Critical coupling of a ring resonator with backscatter

A ring beside a single bus waveguide has two circulating modes: one travels with the light launched into the bus, the other travels against it. Backscatter links the two. This guide finds the bus coupling at which the forward transmission vanishes. The answer is

κₑ² = κᵢ² + 4b²,

where κᵢ is the intrinsic energy decay rate, κₑ the energy decay rate into the bus, and b the magnitude of the backscatter coupling between the mode amplitudes. At each stop marked "Predict", write down your answer before you read on.

1. Premises and conventions

The derivation uses these premises.

(a) The ring is linear. Near the frequency of interest it has one forward mode, of amplitude a₁, and one backward mode, of amplitude a₂. Both have the angular frequency ω₀ before backscatter is included.

(b) Amplitudes are normalised so that |a₁|² and |a₂|² are the stored energies. Waves s in the bus are normalised so that |s|² is power.

(c) Each mode loses energy at the rate κᵢ > 0 inside the ring and at the rate κₑ > 0 into the bus. The total is κ = κᵢ + κₑ. An energy that decays as exp(−κt) belongs to an amplitude that decays as exp(−κt/2), so amplitude equations contain κ/2.

(d) The bus carries one guided mode in each direction. The coupler connects forward light to a₁ and backward light to a₂, and it reflects nothing by itself.

(e) Backscatter is conservative: it moves energy between a₁ and a₂ without creating or removing any.

(f) All rates are constant over the frequencies considered, and the coupler relations found for a lossless ring without backscatter keep their form when loss and backscatter are added.

Light enters from one side, with amplitude S and angular frequency ω. Fields vary as exp(−iωt), and the detuning is Δ = ω − ω₀. The rates κᵢ, κₑ and b are angular rates. Dividing them by 2π expresses them in ordinary frequency.

2. What the coupler does

Begin with a lossless ring without backscatter. Linearity gives

da₁/dt = −(iω₀ + κₑ/2) a₁ + g s_in,
s_out = η s_in + d a₁,

with three unknown constants g, η and d.

Predict: which principle ties these constants to κₑ?

Energy conservation does. The stored energy grows at the rate at which power enters, less the rate at which it leaves:

d|a₁|²/dt = |s_in|² − |s_out|².

The left side, from the first equation, is

−κₑ|a₁|² + 2 Re(g a₁* s_in).

The right side, from the second equation, is

(1 − |η|²)|s_in|² − |d|²|a₁|² − 2 Re(η d* a₁* s_in).

At any instant a₁ and s_in can be chosen independently, so the terms must match one by one:

|η| = 1, |d|² = κₑ, g = −η d*.

Two phases are still free. Choose the phase reference of the output wave so that η = 1. Then choose the phase of a₁ so that d = −√κₑ. This gives g = √κₑ, and therefore

s_out = s_in − √κₑ a₁.

The minus sign carries the physics of critical coupling: light that leaks out of the ring can cancel light that passed it by. The same argument applies to the backward mode. No light is launched backward, so the wave returned towards the source is −√κₑ a₂.

3. What conservative backscatter does

Let backscatter add iβ₁₂a₂ to da₁/dt and iβ₂₁a₁ to da₂/dt.

Predict: how must β₁₂ and β₂₁ be related if the total energy is to stay fixed?

The contribution of these terms to the rate of change of |a₁|² + |a₂|² is

2 Re(iβ₁₂ a₁* a₂ + iβ₂₁ a₂* a₁).

The real part of a number equals that of its complex conjugate. Conjugating the second term turns it into −iβ₂₁* a₁* a₂, so the sum becomes

2 Re[i(β₁₂ − β₂₁*) a₁* a₂].

This must vanish for every a₁ and a₂, which requires β₂₁ = β₁₂*. Write

β₁₂ = b exp(iφ), β₂₁ = b exp(−iφ), b ≥ 0.

The phase φ depends on where the scatterers sit along the ring. Their product β₁₂β₂₁ = b² does not contain it.

4. The steady state

With loss, coupling and backscatter together, the equations are

da₁/dt = −(iω₀ + κ/2) a₁ + i b exp(iφ) a₂ + √κₑ s_in,
da₂/dt = −(iω₀ + κ/2) a₂ + i b exp(−iφ) a₁.

In the steady state every amplitude varies as exp(−iωt), so d/dt becomes −iω. From here on a₁ and a₂ denote the constant factors in front of exp(−iωt). Define

σ = κ/2 − iΔ.

The two equations become

σ a₁ = i b exp(iφ) a₂ + √κₑ S,
σ a₂ = i b exp(−iφ) a₁.

Predict: the second equation gives a₂ in terms of a₁. When it is put into the first, will the returning light support a₁ or oppose it at Δ = 0?

The second equation gives a₂ = i b exp(−iφ) a₁/σ. Substitution gives

σ a₁ = −(b²/σ) a₁ + √κₑ S.

Each of the two scattering events contributes a factor i, and i² = −1. At Δ = 0, σ is real and positive, so the light that returns after two scatterings opposes a₁. Solving,

a₁ = √κₑ S σ/(σ² + b²).

The denominator cannot vanish: that would need σ = ±ib, whose real part is zero, while the real part of σ is κ/2 > 0.

The transmission amplitude t = s_out/s_in follows from section 2:

t(Δ) = 1 − κₑσ/(σ² + b²) = (σ² − κₑσ + b²)/(σ² + b²).

The phase φ has dropped out.

5. The condition at the centre

Set Δ = 0, so that σ = κ/2. The numerator of t is

κ²/4 − κₑκ/2 + b² = (κ/4)(κ − 2κₑ) + b².

Since κ = κᵢ + κₑ, the bracket is κᵢ − κₑ, and the numerator becomes

(κᵢ + κₑ)(κᵢ − κₑ)/4 + b² = (κᵢ² − κₑ² + 4b²)/4.

Multiplying numerator and denominator by 4 gives

t(0) = (κᵢ² + 4b² − κₑ²)/[(κᵢ + κₑ)² + 4b²].

Predict: for which κₑ is this zero, and does backscatter call for a stronger or a weaker coupler?

The denominator is positive, so t(0) vanishes exactly when

κₑ² = κᵢ² + 4b², that is, κₑ = √(κᵢ² + 4b²).

For b > 0 this exceeds κᵢ, so the coupler must be stronger. For b = 0 it returns κₑ = κᵢ. Below the critical value t(0) is positive, and above it t(0) is negative: the central amplitude changes sign as the coupling passes through the condition.

The same result can be read as a balance of rates. At Δ = 0 the equation for a₁ in section 4 becomes

(κ/2 + 2b²/κ) a₁ = √κₑ S.

The forward mode thus behaves like a single mode whose total energy decay rate is κ + 4b²/κ. Backscatter has added the rate 4b²/κ to its loss. A single mode is critically coupled when its bus rate equals the sum of its other loss rates:

κₑ = κᵢ + 4b²/(κᵢ + κₑ).

Multiply by κᵢ + κₑ and move κᵢ(κᵢ + κₑ) to the left. The left side is then (κₑ − κᵢ)(κₑ + κᵢ) = κₑ² − κᵢ², which must equal 4b². The condition is recovered. The added loss itself depends on κₑ, because the backward mode also drains into the bus. This is why the condition relates squares of rates.

6. Could the transmission vanish away from the centre?

Predict: backscatter splits the resonance. Could a suitable coupling give zero transmission at two detunings, one on each side of the centre?

A zero of t(Δ) requires σ² − κₑσ + b² = 0, whose roots are

σ = [κₑ ± √(κₑ² − 4b²)]/2.

The real part of σ must equal (κᵢ + κₑ)/2. There are two cases.

Case 1: κₑ < 2b. The square root is imaginary, so the real part of each root is κₑ/2. This differs from (κᵢ + κₑ)/2 because κᵢ > 0. No real detuning gives zero transmission.

Case 2: κₑ ≥ 2b. Both roots are real. Since σ = κ/2 − iΔ, a real σ means Δ = 0. Equating the real parts gives κᵢ = ±√(κₑ² − 4b²), and squaring gives κₑ² = κᵢ² + 4b².

Under the stated premises, then, complete extinction occurs at Δ = 0 and nowhere else, and it occurs at that one value of κₑ.

7. How b is related to the splitting

Form the combinations

a₊ = [a₁ + exp(iφ) a₂]/√2, a₋ = [a₁ − exp(iφ) a₂]/√2.

Multiply the second steady-state equation by exp(iφ), then add it to the first or subtract it from the first. The result is

(σ − ib) a₊ = √(κₑ/2) S,
(σ + ib) a₋ = √(κₑ/2) S.

The combinations are uncoupled. They are standing waves, since each contains equal shares of both directions. Writing out σ,

σ − ib = κ/2 − i(Δ + b), σ + ib = κ/2 − i(Δ − b).

So a₊ is resonant at ω₀ − b and a₋ at ω₀ + b.

Predict: if δf is the difference between these two frequencies in ordinary units, what is b?

The angular separation is 2b = 2πδf, so b = πδf. The critical condition becomes

κₑ² = κᵢ² + (2πδf)².

In this form the factor 4 is absorbed: the intrinsic rate and the full angular splitting add as the two legs of a right triangle, and the critical bus rate is the hypotenuse.

The standing waves also provide a check on t. Since a₁ = (a₊ + a₋)/√2,

√κₑ a₁/S = (κₑ/2)[1/(σ − ib) + 1/(σ + ib)] = κₑσ/(σ² + b²),

which is the term subtracted from 1 in section 4.

8. One dip or two at critical coupling?

Predict: at κₑ² = κᵢ² + 4b², the two standing waves are resonant at different frequencies. Sketch the transmitted power against detuning. Does your sketch have one minimum or two?

At the critical condition √(κₑ² − 4b²) = κᵢ, so the roots of the numerator are (κₑ + κᵢ)/2 and (κₑ − κᵢ)/2. Subtracting each from σ = (κᵢ + κₑ)/2 − iΔ gives the factors

−iΔ and κᵢ − iΔ.

The squared magnitude of the numerator is therefore Δ²(Δ² + κᵢ²).

For the denominator, the vanishing numerator at the centre gives κ²/4 + b² = κₑκ/2. Hence

|σ² + b²|² = (κₑκ/2 − Δ²)² + κ²Δ² = Δ⁴ + κᵢκΔ² + κₑ²κ²/4,

where κ² − κₑκ = κᵢκ was used. With x = Δ² and C = κₑ²κ²/4, the transmitted power fraction is

T = (x² + κᵢ²x)/(x² + κᵢκx + C).

Differentiate with respect to x. The cubic terms in the numerator of the derivative cancel, as do the terms κᵢ³κx, and what remains is

dT/dx = (κᵢκₑx² + 2Cx + κᵢ²C)/(x² + κᵢκx + C)².

Every term is positive or zero for x ≥ 0, and κᵢ²C is positive. So T rises steadily from 0 as |Δ| grows, and it tends to 1 at large |Δ|. There is one dip, whatever the value of b. At critical coupling δf is the separation of the standing-wave resonances, and it cannot be read as a distance between two minima.

9. Where the power goes

Predict: at zero transmission, is all the launched power dissipated in the ring?

Zero transmission means √κₑ a₁ = S, so |a₁|² = |S|²/κₑ. At Δ = 0 the backward amplitude obeys |a₂| = (2b/κ)|a₁|. The reflected power fraction is

R = κₑ|a₂|²/|S|² = 4b²/κ².

Replace 4b² by κₑ² − κᵢ² = (κₑ − κᵢ)κ:

R = (κₑ − κᵢ)/(κₑ + κᵢ).

The fraction dissipated in the ring is

L = κᵢ(|a₁|² + |a₂|²)/|S|² = (κᵢ/κₑ)(1 + R) = 2κᵢ/(κₑ + κᵢ).

The sum R + L equals 1, as energy conservation demands when T = 0. For b > 0 part of the power returns to the source, so zero transmission is not complete absorption.

Compare a coupler set to κₑ = κᵢ. The formula for t(0) then gives

T(0) = [b²/(κᵢ² + b²)]²,

which is positive whenever b > 0.

10. Numerical illustration: a lithium niobate ring

Consider a model lithium niobate ring with intrinsic quality factor Qᵢ = 3 × 10⁶ and standing-wave splitting δf = 100 MHz. The assumed vacuum wavelength at resonance is 1550 nm. The quality factors are defined by Qᵢ = ω₀/κᵢ and Qₑ = ω₀/κₑ. The refractive index is not needed, because the vacuum wavelength λ fixes the frequency through ω₀ = 2πc/λ.

Step 1. The optical frequency is ω₀/2π = 193.4 THz.

Step 2. The intrinsic rate is κᵢ/2π = ω₀/(2πQᵢ) = 64.5 MHz.

Step 3. The backscatter rate is b/2π = δf/2 = 50 MHz.

Predict: before calculating, use the right triangle of section 7 to estimate κₑ/2π from the legs κᵢ/2π and δf.

Step 4. The critical bus rate is

κₑ/2π = √[(κᵢ/2π)² + δf²] = 119 MHz.

This is 1.85 times the intrinsic rate. The corresponding coupling quality factor is Qₑ = ω₀/κₑ = 1.63 × 10⁶.

Step 5. At this coupling the central transmission is zero. The reflected fraction is R = 0.297, and the dissipated fraction is L = 0.703.

Step 6. If the coupler were set to κₑ = κᵢ instead, the central transmission would be T(0) = 0.141. In this model, raising κₑ/2π from 64.5 MHz to 119 MHz removes that remaining transmission.

Backscatter moves the zero of the central transmission to a stronger coupler, from κₑ/2π = 64.5 MHz to 119 MHz. The curves show T(0) against κₑ/2π for δf = 0 and δf = 100 MHz, with κᵢ/2π held at 64.5 MHz. On either side of its zero, each curve rises again.

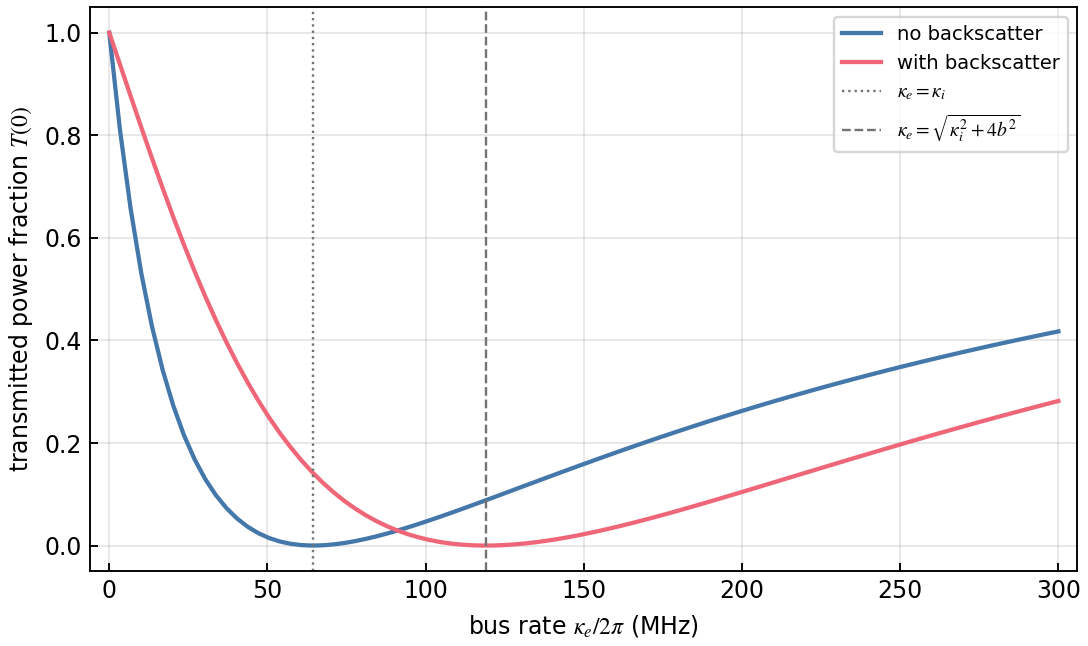

